# Hardy's inequality, the stability of hydrogen and the fall to the centre

**Student:** The Coulomb potential has no lowest value. Why should the energy of an electron in it have one?

**Lecturer:** That needs a proof, so let us fix the premises. The electron is nonrelativistic, with mass $m$, and no force acts on its spin. The nucleus is a point charge $Ze$, with $Z>0$, fixed at the origin of three-dimensional space. We use atomic units: lengths in $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, energies in the hartree $E_h=\hbar^2/(ma_0^2)$, which is 27.211 eV, and times in $\hbar/E_h$.

For a normalised wave function, $|\psi|^2$ is the probability density of position, and $\langle f\rangle=\int f|\psi|^2d^3r$. The mean energy is

$$E[\psi]=\tfrac12K-Z\langle r^{-1}\rangle,\qquad K=\|\nabla\psi\|^2=\int|\nabla\psi|^2\,d^3r .$$

We call the infimum of the mean energy $E_0$, and we call the system stable if $E_0$ is finite. We take $\psi$ bounded, continuous, smooth away from the origin, of finite $K$, and decaying faster than any power of $r$. This class contains the smooth functions of compact support, which are dense among all states of finite $K$, so our lower bounds extend to all those states by Fatou's lemma.

## Problem 1. Does the uncertainty relation suffice?

*Bound the kinetic energy by Heisenberg's relation, and decide whether the resulting bound on the energy proves stability.*

**Student:** Surely it does. Confinement costs kinetic energy, and that stops the collapse.

**Lecturer:** Carry it out. For each axis $\langle p_x^2\rangle\langle x^2\rangle\ge\frac14$. Adding the square roots for the three axes and using the Cauchy–Schwarz inequality gives $K\langle r^2\rangle\ge\frac94$, so

$$E[\psi]\ge\frac{9}{8\langle r^2\rangle}-Z\langle r^{-1}\rangle .$$

**Student:** Now I put $\langle r^2\rangle=\rho^2$ and $\langle r^{-1}\rangle=1/\rho$ and minimise over $\rho$.

**Lecturer:** Those are two different averages, and one length does not fix both. Build $\psi$ from two smooth pieces that do not overlap, each carrying probability $\frac12$. Put one inside a ball $r<\epsilon$, with $\epsilon<1$, and the other in the shell $1<r<2$. Then $\langle r^2\rangle\ge\frac12$ and $\langle r^{-1}\rangle\ge1/(2\epsilon)$. The right-hand side is at most $\frac94-Z/(2\epsilon)$, which tends to $-\infty$ as $\epsilon\to0$.

**Student:** So the outer piece keeps the spread large while the inner piece collects the attraction.

**Lecturer:** Yes, and this bound therefore proves no stability. We need to compare $K$ with an average that grows when any part of the probability approaches the nucleus.

## Problem 2. One square, two parameters

*Let $\hat{\mathbf r}$ be the radial unit vector and $f(r)=a/r+b$, with real constants $a$ and $b$. Express $\int|\nabla\psi+f\hat{\mathbf r}\psi|^2d^3r$ through $K$, $\langle r^{-2}\rangle$ and $\langle r^{-1}\rangle$.*

**Lecturer:** Since $f$ is real and $2\,\mathrm{Re}(\psi^*\partial_r\psi)=\partial_r|\psi|^2$,

$$|\nabla\psi+f\hat{\mathbf r}\psi|^2=|\nabla\psi|^2+f\,\partial_r|\psi|^2+f^2|\psi|^2 .$$

Integrate the middle term by parts in $r$, with $d^3r=r^2dr\,d\Omega$.

**Student:** I object. Your $f$ is singular at the very point we are worried about. There may be a boundary term.

**Lecturer:** Then leave out a ball of radius $\delta$ and keep that term:

$$\int_{r>\delta}f\,\partial_r|\psi|^2d^3r=-\delta^2f(\delta)\int_{r=\delta}|\psi|^2d\Omega-\int_{r>\delta}\Big(f'+\frac{2f}{r}\Big)|\psi|^2d^3r .$$

Infinity contributes nothing because $\psi$ decays. At the inner boundary $\psi$ is bounded and $\delta^2f(\delta)=a\delta+b\delta^2$ tends to zero. The total coefficient of $|\psi|^2$ is then

$$f^2-f'-\frac{2f}{r}=-\frac{a(1-a)}{r^2}-\frac{2b(1-a)}{r}+b^2 .$$

Both $r^{-1}$ and $r^{-2}$ are integrable at the origin in three dimensions, so the limit $\delta\to0$ exists and gives

$$K-a(1-a)\langle r^{-2}\rangle-2b(1-a)\langle r^{-1}\rangle+b^2=\int|\nabla\psi+f\hat{\mathbf r}\psi|^2d^3r\ge0 .\tag{1}$$

We have assumed neither that $\psi$ is spherically symmetric nor that it solves the Schrödinger equation.

## Problem 3. Hardy's inequality and a first proof of stability

*Set $b=0$ in (1), choose the best $a$, and deduce a finite lower bound on the energy.*

**Student:** With $b=0$ I get $K\ge a(1-a)\langle r^{-2}\rangle$. The coefficient is largest at $a=\frac12$, so

$$\int|\nabla\psi|^2d^3r\ge\frac14\int\frac{|\psi|^2}{r^2}\,d^3r .\tag{2}$$

But why does this succeed where Problem 1 failed?

**Lecturer:** Equation (2) is Hardy's inequality. Inside a ball of radius $\rho$ we have $1\le\rho^2/r^2$, so the probability of finding the electron there obeys

$$P(r<\rho)\le\rho^2\langle r^{-2}\rangle\le4\rho^2K .$$

Our two-piece state has probability $\frac12$ inside $r<\epsilon$. It must therefore have $K\ge1/(8\epsilon^2)$, wherever the other half sits.

For the energy, (2) replaces the kinetic term by a function of position, so that both terms stand under the same average:

$$E[\psi]\ge\Big\langle\frac{1}{8r^2}-\frac Zr\Big\rangle=\frac18\Big\langle\Big(\frac1r-4Z\Big)^2\Big\rangle-2Z^2\ge-2Z^2 .\tag{3}$$

Thus $E_0\ge-2Z^2$ hartree. For hydrogen this is −54.4 eV, and the atom is stable.

**Student:** Can a state reach that value?

**Lecturer:** It would have to satisfy two conditions. The last step of (3) requires all the probability to lie on the sphere $r=1/(4Z)$. Equality in (2) requires the square in (1) to vanish, that is $\nabla\psi=-\hat{\mathbf r}\psi/(2r)$, whose solution $\psi\propto r^{-1/2}$ cannot be normalised. No normalised wave function meets either condition.

## Problem 4. The sharp Coulomb inequality

*Set $a=0$ in (1). Prove $\langle r^{-1}\rangle\le\|\nabla\psi\|$, and find $E_0$ together with the state that attains it.*

**Lecturer:** With $a=0$, equation (1) reads $K\ge2b\langle r^{-1}\rangle-b^2$ for every real $b$. The right-hand side is largest at $b=\langle r^{-1}\rangle$, which gives

$$\langle r^{-1}\rangle\le\sqrt K=\|\nabla\psi\| .\tag{4}$$

**Student:** You promised that $b$ was a constant, and now it depends on the state.

**Lecturer:** It has to be independent of position. For a given $\psi$, (1) holds for every number $b$, and $\langle r^{-1}\rangle$ is such a number. Insert (4) into the energy:

$$E[\psi]\ge\tfrac12K-Z\sqrt K=\tfrac12\big(\sqrt K-Z\big)^2-\tfrac12Z^2\ge-\tfrac12Z^2 .\tag{5}$$

**Student:** That is another lower bound. Why should I believe it more than (3)?

**Lecturer:** Both are true, but this one is attained. Put $a=0$ and $b=Z$ in (1) and divide by two:

$$E[\psi]+\tfrac12Z^2=\tfrac12\int|\nabla\psi+Z\hat{\mathbf r}\psi|^2d^3r .$$

The integral vanishes if and only if $\nabla(e^{Zr}\psi)=0$, which means $\psi\propto e^{-Zr}$. Define the normalised functions

$$\phi_p(r)=\sqrt{p^3/\pi}\;e^{-pr},\qquad p>0 .$$

From $\int_0^\infty r^ne^{-kr}dr=n!/k^{n+1}$ their averages are

$$K=p^2,\qquad\langle r^{-1}\rangle=p,\qquad\langle r^{-2}\rangle=2p^2 .\tag{6}$$

Every $\phi_p$ gives equality in (4), and $\phi_Z$ gives equality in (5). Hence $E_0=-Z^2/2$ hartree, which is −13.6 eV for hydrogen. The spatial ground state is $\phi_Z$, unique up to a constant phase. Hardy's bound (3) is four times as deep.

## Problem 5. Can the constant in Hardy's inequality be raised?

*For states $\psi=R(r)Y_{l\mu}(\theta,\varphi)$, with a normalised spherical harmonic of angular momentum $l$, find the infimum of $K/\langle r^{-2}\rangle$.*

**Student:** That factor of four makes me suspect the constant $\frac14$. By (6) the exponential has $K/\langle r^{-2}\rangle=\frac12$, so there seems to be room.

**Lecturer:** To settle it we have to try all radial functions. The angular integration gives

$$K=\int_0^\infty\big[r^2|R'|^2+l(l+1)|R|^2\big]dr,\qquad\langle r^{-2}\rangle=\int_0^\infty|R|^2dr .$$

Substitute $u=\ln r$ and $R=r^{-1/2}\chi(u)$. Then $|R|^2dr=|\chi|^2du$ and $r^2|R'|^2dr=|\chi'-\chi/2|^2du$, where $\chi'=d\chi/du$. The cross term is $-\frac12\,d|\chi|^2/du$. It integrates to zero, because $\chi=r^{1/2}R$ vanishes at both ends. With $l(l+1)+\frac14=(l+\frac12)^2$ we obtain

$$K=\big(l+\tfrac12\big)^2\langle r^{-2}\rangle+\int_{-\infty}^{\infty}|\chi'|^2du .\tag{7}$$

The ratio is therefore at least $(l+\frac12)^2$.

**Student:** But the last integral vanishes just for constant $\chi$, and that is the forbidden $r^{-1/2}$ again.

**Lecturer:** We can approach it with allowed functions. Take $\chi\propto e^{-u^2/(2s^2)}$ with a width $s>0$. The corresponding $R$ vanishes faster than any power of $r$ both at the origin and at infinity. Gaussian integration gives $\int\chi'^2du=(2s^2)^{-1}\int\chi^2du$, and the moments follow from $\langle r^n\rangle=\int e^{(n+2)u}\chi^2du\big/\int e^{2u}\chi^2du$:

$$\frac{K}{\langle r^{-2}\rangle}=\big(l+\tfrac12\big)^2+\frac1{2s^2},\qquad\langle r^n\rangle=e^{n(n+4)s^2/4} .\tag{8}$$

As $s\to\infty$ the ratio tends to $(l+\frac12)^2$. This is the infimum, although no state attains it. For $l=0$ it equals $\frac14$, so Hardy's constant cannot be raised. The factor of four arose because no state makes both steps of (3) nearly equalities at once: if one did, its energy would lie near $-2Z^2$, against (5).

## Problem 6. The inverse-square potential

*Replace the Coulomb potential by $-\beta/r^2$ with $\beta>0$. For which $\beta$ is the energy bounded below among states of angular momentum $l$? Then restore the Coulomb attraction and consider all states.*

**Lecturer:** Define the pure number $g=2m\beta/\hbar^2$. In atomic units the potential is $-g/(2r^2)$, and the mean energy is

$$E_g[\psi]=\tfrac12\big(K-g\langle r^{-2}\rangle\big) .$$

If $g\le(l+\frac12)^2$, equation (7) gives $E_g\ge0$. If $g>(l+\frac12)^2$, choose $s$ so large that $1/(2s^2)<g-(l+\frac12)^2$. Then (8) supplies a state with $E_g<0$.

**Student:** A negative energy is no catastrophe. Hydrogen has one too.

**Lecturer:** Compress the state. For $\lambda>0$ the function $\psi_\lambda(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r)$ is normalised and has the same $l$. A change of variable shows that $K$ and $\langle r^{-2}\rangle$ are multiplied by $\lambda^2$, whereas $\langle r^{-1}\rangle$ is multiplied by $\lambda$. In hydrogen the kinetic term therefore wins at large $\lambda$. Here the two terms scale alike:

$$E_g[\psi_\lambda]=\lambda^2E_g[\psi] .$$

A single state of negative energy thus yields energies that tend to $-\infty$. Among states of angular momentum $l$, the energy is bounded below if and only if

$$\frac{2m\beta}{\hbar^2}\le\big(l+\tfrac12\big)^2 .\tag{9}$$

**Student:** I would have compared the attraction with the centrifugal barrier and written $l(l+1)$ on the right. For $l=0$ there is no barrier at all.

**Lecturer:** That leaves out the radial kinetic energy, which supplied the extra $\frac14$ in (7). With all states admitted, Hardy's inequality gives $E_g\ge0$ for $g\le\frac14$, and the states with $l=0$ give unbounded energies for $g>\frac14$. The critical strength is $\beta=\hbar^2/(8m)$, or 0.00952 eV nm² for an electron.

**Student:** At $g=\frac14$ the inverse-square term uses up the whole of Hardy's inequality. Adding a Coulomb attraction must then destroy stability.

**Lecturer:** Use both parameters in (1). With $a=\frac12$ and $b=2Z$ it gives, for every $g\le\frac14$,

$$\tfrac12K-\tfrac12g\langle r^{-2}\rangle-Z\langle r^{-1}\rangle\ge-2Z^2 .$$

The bound of (3) survives even with the critical attraction added. For $g>\frac14$ the Coulomb term lowers energies that are already unbounded below. The threshold stays at $g=\frac14$.

## Problem 7. Does the particle fall?

*Let $H=-\frac12\nabla^2-g/(2r^2)$, and start from a real wave function of mean energy $E_g<0$. Assume that norm and energy are conserved, and that Ehrenfest's relation $d\langle A\rangle/dt=i\langle[H,A]\rangle$ holds for $A=r^2$ and for $A=D=\mathbf r\cdot\nabla+\frac32$, with finite averages and no boundary terms at the origin. Find $\langle r^2\rangle$ as a function of time.*

**Student:** Energy is conserved, so the existence of lower energies does not send the particle to them. Why speak of a fall?

**Lecturer:** Follow the size of the state. The potential commutes with $r^2$, and $\nabla^2(r^2\psi)=r^2\nabla^2\psi+4\,\mathbf r\cdot\nabla\psi+6\psi$. Also, both terms of $H$ are homogeneous of degree $-2$ in length, so $[\mathbf r\cdot\nabla,H]=-2H$. Therefore

$$[H,r^2]=-2D,\qquad[H,D]=2H .$$

Ehrenfest's relation gives $d\langle r^2\rangle/dt=-2i\langle D\rangle$ and then $d^2\langle r^2\rangle/dt^2=4E_g$. For real $\psi$ the product $\psi D\psi=\frac12\nabla\cdot(\mathbf r\psi^2)$ is a divergence, so $\langle D\rangle=0$ at the start. Integrating twice,

$$\langle r^2\rangle_t=\langle r^2\rangle_0+2E_gt^2 .$$

This reaches zero at $t_*=\sqrt{\langle r^2\rangle_0/(2|E_g|)}$.

**Student:** And afterwards the mean of a positive quantity is negative. That is absurd.

**Lecturer:** So the premises cannot hold beyond $t_*$. The probability outside any radius $\rho$ is at most $\langle r^2\rangle_t/\rho^2$. Either the premises fail earlier, or all the probability gathers at the origin as $t\to t_*$. This is the meaning of the fall to the centre. For $g\le\frac14$ the argument cannot start, since Hardy's inequality excludes $E_g<0$.

For a model, assume $g$ = 1 and take the $l=0$ state of Problem 5 with an assumed width $s$ = 1. By (8),

$$E_g=\tfrac12\Big(\tfrac14+\frac1{2s^2}-g\Big)e^{-s^2},\qquad\langle r^2\rangle_0=e^{3s^2} .$$

The energy is −0.0460 hartree and the initial mean square radius is 20.1 $a_0^2$. For the electron mass, the model's $t_*$ is 0.357 fs.

## Problem 8. A lower bound for two electrons

*Two electrons move around the fixed point nucleus, with*

$$H=h_1+h_2+\frac1{r_{12}},\qquad h_i=-\tfrac12\nabla_i^2-\frac Z{r_i},\qquad r_{12}=|\mathbf r_1-\mathbf r_2| .$$

*Show that the infimum $E_0^{(2)}$ of the mean energy is at least $-Z^2$.*

**Student:** The electrons are correlated, and neither has a wave function of its own. I don't see how a one-electron inequality can apply.

**Lecturer:** First remove the normalisation from (5). For a function $\psi$ of any norm it says

$$\int\Big(\tfrac12|\nabla\psi|^2-\frac Zr|\psi|^2\Big)d^3r\ge-\tfrac12Z^2\int|\psi|^2d^3r .$$

Now take any normalised two-electron state $\Psi$ of finite kinetic energy, and freeze $\mathbf r_2$ and both spin labels. What remains is, for almost every $\mathbf r_2$, a function of $\mathbf r_1$ to which this inequality applies. Integrate over $\mathbf r_2$ and sum over the spins. The result is $\langle h_1\rangle\ge-Z^2/2$, and in the same way $\langle h_2\rangle\ge-Z^2/2$. The repulsion is a positive function averaged with a probability density, so $\langle r_{12}^{-1}\rangle>0$. Hence

$$E_0^{(2)}\ge-Z^2 .\tag{10}$$

At no point did we factorise $\Psi$. Starting from Hardy's bound (3), the same steps give $-4Z^2$.

**Student:** You have ignored the Pauli principle. Wouldn't it raise the bound?

**Lecturer:** A bound that holds for all states holds for the antisymmetric ones. Moreover, $\phi_Z(r_1)\phi_Z(r_2)$ times the spin singlet is antisymmetric and has $\langle h_1+h_2\rangle=-Z^2$. So $-Z^2$ is the ground-state energy of two independent electrons with the Pauli principle included. What (10) gives away is the repulsion.

## Problem 9. How much has been given away?

*Use the singlet state with spatial part $\phi_p(r_1)\phi_p(r_2)$ to bound $E_0^{(2)}$ from above, for $Z\ge1$.*

**Lecturer:** The mean energy of any state is at least the infimum, so each trial state gives an upper bound. We need the repulsion between two exponential clouds. By Gauss's law, a spherical shell acts outside like a point charge and produces a constant potential inside. An electron at radius $r$ in the cloud $\phi_q^2$ thus has the potential energy

$$U_q(r)=\frac{4q^3}{r}\int_0^rx^2e^{-2qx}dx+4q^3\int_r^\infty xe^{-2qx}dx=\frac{1-(1+qr)e^{-2qr}}{r} .$$

Averaging over the cloud $\phi_p^2$ gives

$$J(p,q)=p-\frac{p^3}{(p+q)^2}-\frac{p^3q}{(p+q)^3}=\frac{pq\,(p^2+3pq+q^2)}{(p+q)^3} .$$

**Student:** Then $J(p,p)=5p/8$, and with (6) the trial energy is $p^2-2Zp+5p/8$. Its minimum lies at $p=Z-\frac5{16}$, so

$$-Z^2\le E_0^{(2)}\le-\big(Z-\tfrac5{16}\big)^2 .\tag{11}$$

The interval is narrower than $5Z/8$. It still widens with $Z$.

**Lecturer:** Relative to $Z^2$ it shrinks. Dividing (11) by $Z^2$ gives $0\le1+E_0^{(2)}/Z^2<5/(8Z)$. Hence $E_0^{(2)}/Z^2\to-1$ as $Z\to\infty$, and no bound of the form $-CZ^2$ with a constant $C<1$ can hold for all $Z$ with this Hamiltonian.

## Problem 10. The ions H⁻ and Li⁺

*Apply the bounds to H⁻, with $Z$ = 1, and Li⁺, with $Z$ = 3. Decide whether energy must be supplied to remove one electron from each.*

**Lecturer:** The one-electron ground state, together with a second electron at rest infinitely far away, has the energy $-Z^2/2$. Define the removal energy as $I=-Z^2/2-E_0^{(2)}$. Our lower bound (10) then says $I\le Z^2/2$.

**Student:** For Li⁺ the upper bound in (11) is -7.2227 hartree, below the threshold of -4.5 hartree, so $I>0$. But for H⁻ it is -0.4727 hartree, above the threshold of -0.5 hartree. You have shown that H⁻ cannot collapse, but not that it keeps its second electron.

**Lecturer:** Correct. That needs a trial state below the threshold. Allow two exponents, and take the singlet with the symmetric spatial part

$$\Psi=\phi_p(r_1)\phi_q(r_2)+\phi_q(r_1)\phi_p(r_2) .$$

With $c=(p+q)/2$, the product of two orbitals is $\phi_p\phi_q=S\phi_c^2$, where $S=(pq)^{3/2}/c^3$ is their overlap. The squared norm of $\Psi$ is therefore $2(1+S^2)$. Each of the two terms by itself has the mean energy

$$A=\tfrac12(p^2+q^2)-Z(p+q)+J(p,q) .$$

**Student:** The cross terms will need new integrals.

**Lecturer:** They reduce to those we have. Since $\nabla\phi_p=-p\,\hat{\mathbf r}\phi_p$, the kinetic matrix element between the orbitals is $pqS/2$. By (6), that of $1/r$ is $cS$. Each is multiplied by the overlap $S$ of the other electron, and there are two electrons. The cross term of the repulsion is $S^2J(c,c)$. The matrix element of $H$ between the two terms is thus $S^2B$, and

$$E_{\rm trial}=\frac{A+S^2B}{1+S^2},\qquad B=pq-2Zc+\tfrac58c .$$

For $p=q$ this returns the energy of Problem 9.

To see whether unequal exponents bring H⁻ below the threshold, plot $E_{\rm trial}$ against $q$ for $Z$ = 1, with one exponent held at the assumed value $p$ = 1, that of the hydrogen ground state. As $q\to0$ the second electron spreads out to infinity, and the energy tends to the threshold of -0.5 hartree. With a compact inner orbital and a diffuse outer one, near $q$ = 0.25, the curve dips below the threshold, which even the best single exponent, at -0.4727 hartree, fails to reach.

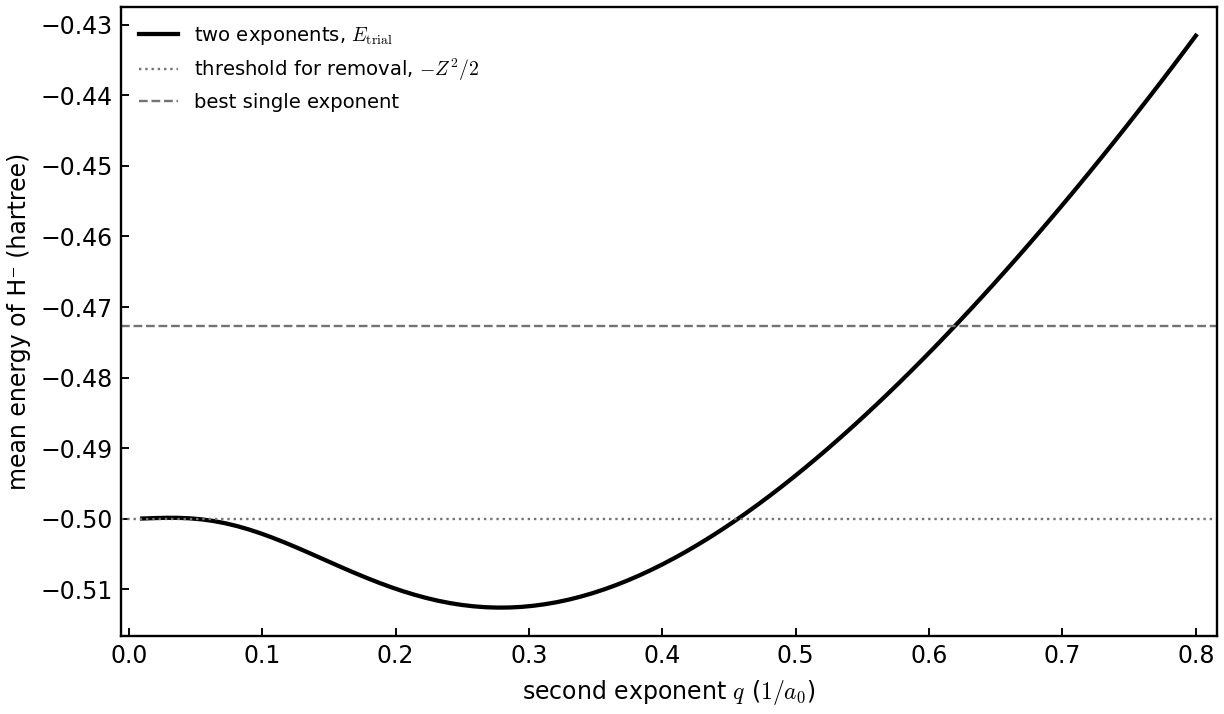

Any positive exponents give an upper bound. For H⁻ assume the trial values $p$ = 1 and $q$ = 0.25, and for Li⁺ assume $p$ = 3.3 and $q$ = 2.1. The rounded energies, in hartree, are:

| Quantity | H⁻ | Li⁺ |
|---|---|---|
| Lower bound from Hardy's inequality, $-4Z^2$ | -4 | -36 |
| Independent-electron lower bound, $-Z^2$ | -1 | -9 |
| Upper bound with two exponents | -0.5122 | -7.2486 |
| Upper bound with one exponent | -0.4727 | -7.2227 |
| Threshold for removal, $-Z^2/2$ | -0.5 | -4.5 |

**Student:** Now both ions have a state below the threshold. The removal energy lies between 0.332 eV and 13.6 eV for H⁻, and between 74.8 eV and 122 eV for Li⁺. How far can the independent-electron bound be from the lowest energy?

**Lecturer:** By at most its distance from the best upper bound, which is 48.8 percent of $Z^2$ for H⁻ and 19.5 percent for Li⁺. For nonrelativistic electrons around a fixed point nucleus, both ions hold their second electron, and neither can collapse: no state of H⁻ has a mean energy below $-Z^2E_h$ = −27.21 eV, and no state of Li⁺ has one below $-Z^2E_h$ = −244.9 eV.